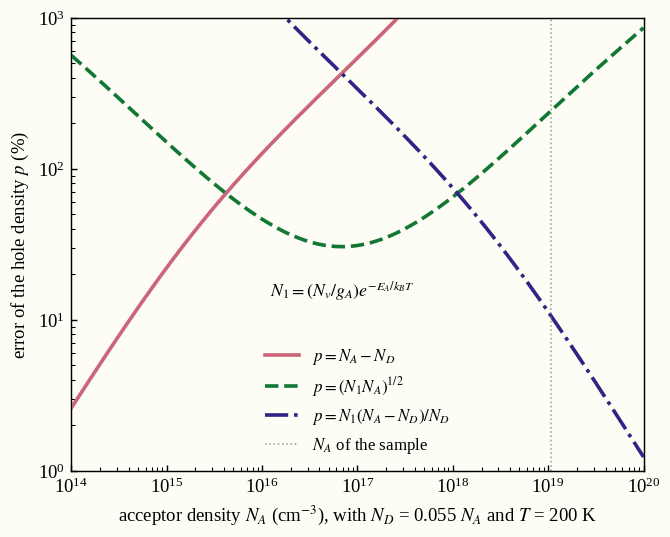

A p-type model semiconductor, with parameters close to those of ZnSe, contains acceptors (density $N_A$) and a smaller, fixed fraction of compensating donors, $K=N_D/N_A=0.055$. Three shortcuts for the hole density $p$ are compared with the full charge balance. Here $N_1$ sets the scale for acceptor ionisation; it contains the valence-band density of states $N_v$, the acceptor degeneracy $g_A$ and the ionisation energy $E_A$.

Find the stretch where the dashed green curve is the lowest of the three, and its minimum. You may grow samples at any $N_A$. **Which further change brings that minimum below 10%?**

- **A.** Cool to 150 K, keeping $K$.
- **B.** Warm to 300 K, keeping $K$.
- **C.** Cut $K$ tenfold, staying at 200 K.
- **D.** Raise $K$ tenfold, staying at 200 K.

**Answer: C.** Each shortcut has its own territory. The solid curve wins on the left, where nearly all acceptors are ionised. The dash-dotted one wins on the right, where holes are scarce compared with donors. The square-root law needs the opposite of both: few ionised acceptors, yet $p\gg N_D$. This confines it roughly between $N_1$ and $N_1/K^2$, close to the two crossings that bound its winning stretch. Its smallest relative error in this model is

$$\frac{\sqrt K}{1-\sqrt K}.$$

Insert $K=0.055$ and check the result against the bottom of the green valley. With $K=0.0055$ it becomes 8%.

**Why the others fail**

- **A** lowers $N_1$. At fixed $K$, the errors depend only on $N_A/N_1$, so all three curves slide left together and the valley keeps its depth.
- **B** raises $N_1$ and slides the same pattern right, again without deepening the valley.
- **D** brings the two limits closer together: $1/K^2$ shrinks from about 330 to about 3, and the valley floor rises.

Time and hardware: the calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
